Question

I am looking at a transistor whose gate stack consists of a metal, a ferroelectric such as barium titanate, an oxide interlayer and a silicon channel. The ferroelectric is supposed to act as a negative capacitance and push the subthreshold swing below ln(10)kT/q. But the energy of a negative capacitance curves downward, so why doesn't the charge run away? Which values of the capacitance give a gate that is both stable and steeper than thermal, and what does that mean for the layer thickness?

Answer

Write the differential capacitance of the ferroelectric as −C_F, with C_F > 0. Your two demands bound C_F from opposite sides. For stability, the oxide and the semiconductor together must outweigh the ferroelectric. For a sub-thermal swing, the ferroelectric must outweigh the oxide alone. Both conditions follow from one voltage balance.

1. Premises and conventions

Charges, capacitances and energies are per unit gate area. The elementary charge is q > 0, Boltzmann's constant is k, and the temperature T is fixed. Fields are counted positive from the gate toward the channel.

(a) The stack is planar and laterally uniform. The ferroelectric, of thickness t_F, is a single domain described by one variable, its electric displacement D. "Stable" means that a small uniform change of this variable decays exponentially at fixed source voltage.

(b) The gate is an ideal conductor carrying the charge Q. The ferroelectric and the oxide do not conduct, and they hold no free or trapped charge, inside or at their interfaces. Gauss's law then gives D = Q in both layers, and the semiconductor side carries −Q.

(c) The Helmholtz free energy per volume of the ferroelectric, field energy included, has the Landau form

f(D) = −aD²/2 + aD⁴/(4D₀²),   (1)

with a > 0 and minima at D = ±D₀. The electric field in the layer is df/dD.

(d) The oxide is linear, with thickness t_ox, relative permittivity ε_ox and capacitance C_ox = ε_ox ε₀/t_ox.

(e) The semiconductor stays in equilibrium with the charge Q. Its surface potential ψ increases with Q, so its differential capacitance C_s = dQ/dψ is positive. C_s may depend on bias.

(f) The channel electrons form a non-degenerate sheet at the potential ψ, with density

n = n₀ exp(qψ/kT),   (2)

where n₀ is a constant. The mobility is constant, and the drain voltage is fixed and taken in the limit of linear response. The drain current I is therefore proportional to n.

(g) A source of voltage V_G drives the gate through a resistance whose product with the gate area is R > 0. Work-function differences contribute a constant voltage V₀.

2. The negative capacitance

The voltage across the ferroelectric is its thickness times its field. With D = Q, equation (1) gives

V_F = −a t_F Q (1 − Q²/D₀²).   (3)

Its inverse differential capacitance is dV_F/dQ. Setting this equal to −1/C_F gives

1/C_F = a t_F (1 − 3Q²/D₀²).   (4)

C_F is positive for |Q| < D₀/√3. This is the range in which the layer has a negative capacitance, and the operating point is taken to lie in it.

3. Stability gives the lower bound

The three elements carry the same charge, and their voltages add. The stack voltage at charge Q is

V(Q) = V₀ + V_F(Q) + Q/C_ox + ψ(Q).   (5)

The difference between the source voltage and V(Q) drops across the resistance. With τ for time,

R dQ/dτ = V_G − V(Q).   (6)

Let U_s(Q) be the free energy of the semiconductor, so that dU_s/dQ = ψ. The free energy of the stack together with the source is

G(Q) = t_F f(Q) + Q²/(2C_ox) + U_s(Q) − (V_G − V₀)Q.

Differentiating gives dG/dQ = V(Q) − V_G. Equation (6) then implies dG/dτ = −R(dQ/dτ)² ≤ 0, so the charge moves downhill in G. It is at rest where V(Q) = V_G.

Now displace the charge from such an equilibrium by a small δQ. To first order, (6) becomes R d(δQ)/dτ = −K δQ, where

K = dV/dQ = d²G/dQ² = 1/C_ox + 1/C_s − 1/C_F.   (7)

The solution is δQ(τ) = δQ(0) exp(−Kτ/R). The displacement decays for K > 0 and grows for K < 0. The marginal case K = 0 is not stable in the sense of premise (a).

A ferroelectric connected directly to the source would have K = −1/C_F and would run away, as you expected. In the stack, the same δQ also has to charge the oxide and the semiconductor. Define their series capacitance by 1/C_MOS = 1/C_ox + 1/C_s. To second order, the displacement lowers G by δQ²/(2C_F) through the ferroelectric and raises it by δQ²/(2C_MOS) through the other two elements. The rise wins when 1/C_F < 1/C_MOS. Both capacitances are positive, so taking reciprocals gives the stability condition

C_F > C_MOS = C_ox C_s/(C_ox + C_s).   (8)

4. The swing gives the upper bound

Sweep the gate quasi-statically along a stable branch, so that V_G = V(Q). Then dV_G = K dQ, while dQ = C_s dψ. The body factor m = dV_G/dψ is therefore

m = C_s K = 1 + C_s/C_ox − C_s/C_F.   (9)

Since C_s > 0, m has the sign of K, and stability is the same as m > 0.

The subthreshold swing is the gate voltage needed per decade of current, S = dV_G/d(log₁₀ I). By premise (f), d(log₁₀ I)/dψ = q/(ln(10)kT). The chain rule gives

S = ln(10)(kT/q) m = ln(10)(kT/q)[1 + C_s/C_ox − C_s/C_F].   (10)

The swing is below the thermal value ln(10)kT/q when m < 1. By (9), this means C_s(1/C_ox − 1/C_F) < 0. Dividing by the positive C_s leaves C_F < C_ox, a bound that does not involve the semiconductor.

The electrons still obey the Boltzmann law (2). The swing is reduced because, for C_F < C_ox, the combined voltage across ferroelectric and oxide falls as Q rises, so ψ rises by more than V_G does.

5. The window

Under premises (a) to (g), an operating point with negative ferroelectric capacitance is stable and steeper than thermal if and only if

C_ox C_s/(C_ox + C_s) < C_F < C_ox.   (11)

This is the condition 0 < m < 1. The swing (10) tends to zero at the lower edge and to the thermal value at the upper edge.

Below the window, (9) gives a negative m. That value belongs to a maximum of G, on which the charge does not stay, so it is not the swing of a quasi-static sweep. Above the window the stack is stable and m lies between 1 and 1 + C_s/C_ox. The ferroelectric then improves on the plain oxide gate without beating the thermal value.

To turn (11) into a range of thickness, hold the operating charge Q fixed and write a′ = a(1 − 3Q²/D₀²), so that 1/C_F = a′t_F. The reciprocal of (11) then reads

t_min < t_F < t_max, with t_min = 1/(a′C_ox) and t_max = (1/C_ox + 1/C_s)/a′.   (12)

Equation (9) becomes m = a′C_s(t_max − t_F), and t_max − t_min = 1/(a′C_s). Hence

m = (t_max − t_F)/(t_max − t_min).   (13)

The swing falls linearly with thickness, from the thermal value at t_min to zero at t_max.

6. How the window moves with bias

Condition (11) is local, because C_s and C_F depend on Q. The width of the window is C_ox − C_MOS = C_ox²/(C_ox + C_s), which shrinks as C_s grows.

For a definite C_s, let the electron sheet lie on an undoped, carrier-free layer of thickness t_d and relative permittivity ε_s. Behind that layer is a grounded electrode, from which ψ is measured. With C_d = ε_s ε₀/t_d, the electrode carries −C_d ψ and the sheet carries −qn. Using (2),

Q = C_d ψ + qn, and C_s = C_d + q²n/kT.   (14)

So C_s grows as the channel turns on. For a stack with C_F < C_ox, define the positive capacitance C* by 1/C* = 1/C_F − 1/C_ox. Equation (9) becomes

m = 1 − C_s/C*,   (15)

and stability requires C_s < C*. If C_F is treated as constant, which is the limit 3Q² ≪ D₀² of (4), stability ends at the density

n* = (kT/q²)(C* − C_d).   (16)

In the same limit, a stack that must stay stable up to a capacitance C_s = C_max needs C* > C_max. By (15), its body factor at any lower bias then obeys m > 1 − C_s/C_max. A wider stable range thus raises the floor on the swing.

With the full form (4), 1/C_F falls as a positive Q rises, and this increases K. Equation (16), evaluated with the C_F of a starting point at Q > 0, is therefore a lower bound on the density at which K reaches zero in an upward sweep. Where K turns negative, V(Q) has a local maximum. A further increase of V_G leaves no neighbouring equilibrium, and by (6) the charge jumps to another branch. Such a branch exists because the cubic term in (3) makes V(Q) grow without bound.

7. Numerical illustration

Take a silicon channel at T = 300 K, with ε_s = 11.7 (compiled value, Ioffe Institute). Represent the barium titanate layer by a model ferroelectric with the assumed parameters a = 2 × 10⁸ m/F and D₀ = 0.25 C/m². Also assume an interlayer with ε_ox = 4 and t_ox = 1 nm, a silicon layer with t_d = 10 nm, and n₀ = 10⁴ cm⁻². The results below belong to this model and are not properties of barium titanate.

Choose the operating point n = 10⁹ cm⁻². Equations (2) and (14) give ψ = 0.298 V, Q = 0.00308 C/m² and C_s = 0.0104 F/m². Here 3Q²/D₀² = 4.6 × 10⁻⁴, so the ferroelectric is in its negative-capacitance range. With the oxide capacitance from premise (d), the window (11) is

0.00805 F/m² < C_F < 0.0354 F/m²,

and by (12) it corresponds to

141 nm < t_F < 621 nm.

The thermal swing is 59.5 mV per decade, and the stack without a ferroelectric has 77.0 mV per decade. Three thicknesses show the three regimes:

• t_F = 100 nm gives C_F = 0.0500 F/m² and m = 1.09. The stack is stable, but S = 64.6 mV per decade is above the thermal value.

• t_F = 250 nm gives C_F = 0.0200 F/m² and m = 0.773. The stack is stable and sub-thermal, with S = 46.0 mV per decade.

• t_F = 700 nm gives C_F = 0.00715 F/m² and m = −0.164. The operating point is unstable.

For the 250 nm layer, C* = 0.0460 F/m², and (16) gives n* = 5.75 × 10¹¹ cm⁻². Solving K = 0 with the full charge dependence of (4) and (14) gives the slightly larger density 5.77 × 10¹¹ cm⁻². This model gate therefore has a swing of 46.0 mV per decade at the operating point, and it stays stable while the current rises by a further 2.8 decades.

The upper edge t_max of the window, flat at low density, drops toward the nearly constant lower edge t_min once the electrons add appreciably to C_s. The plot shows both edges from (12) against n, with the temperature and all other model parameters held at the values above, and the gate is stable and sub-thermal only between them. The horizontal line of the 250 nm layer leaves this region where it meets t_max, at n = 5.77 × 10¹¹ cm⁻².

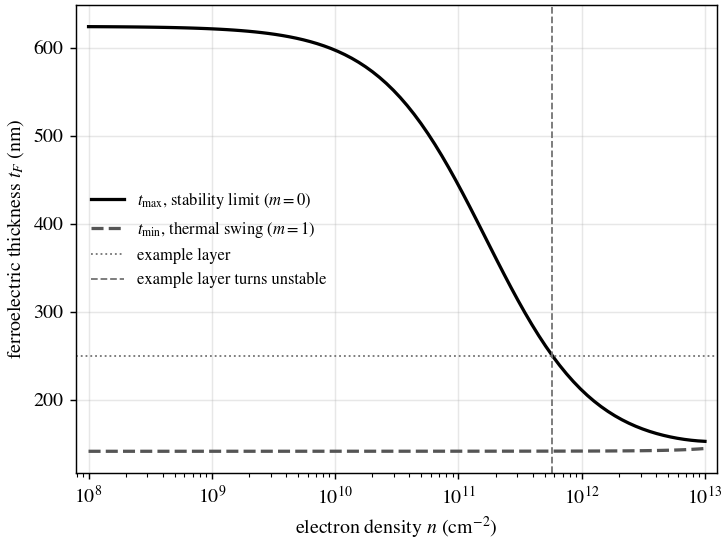

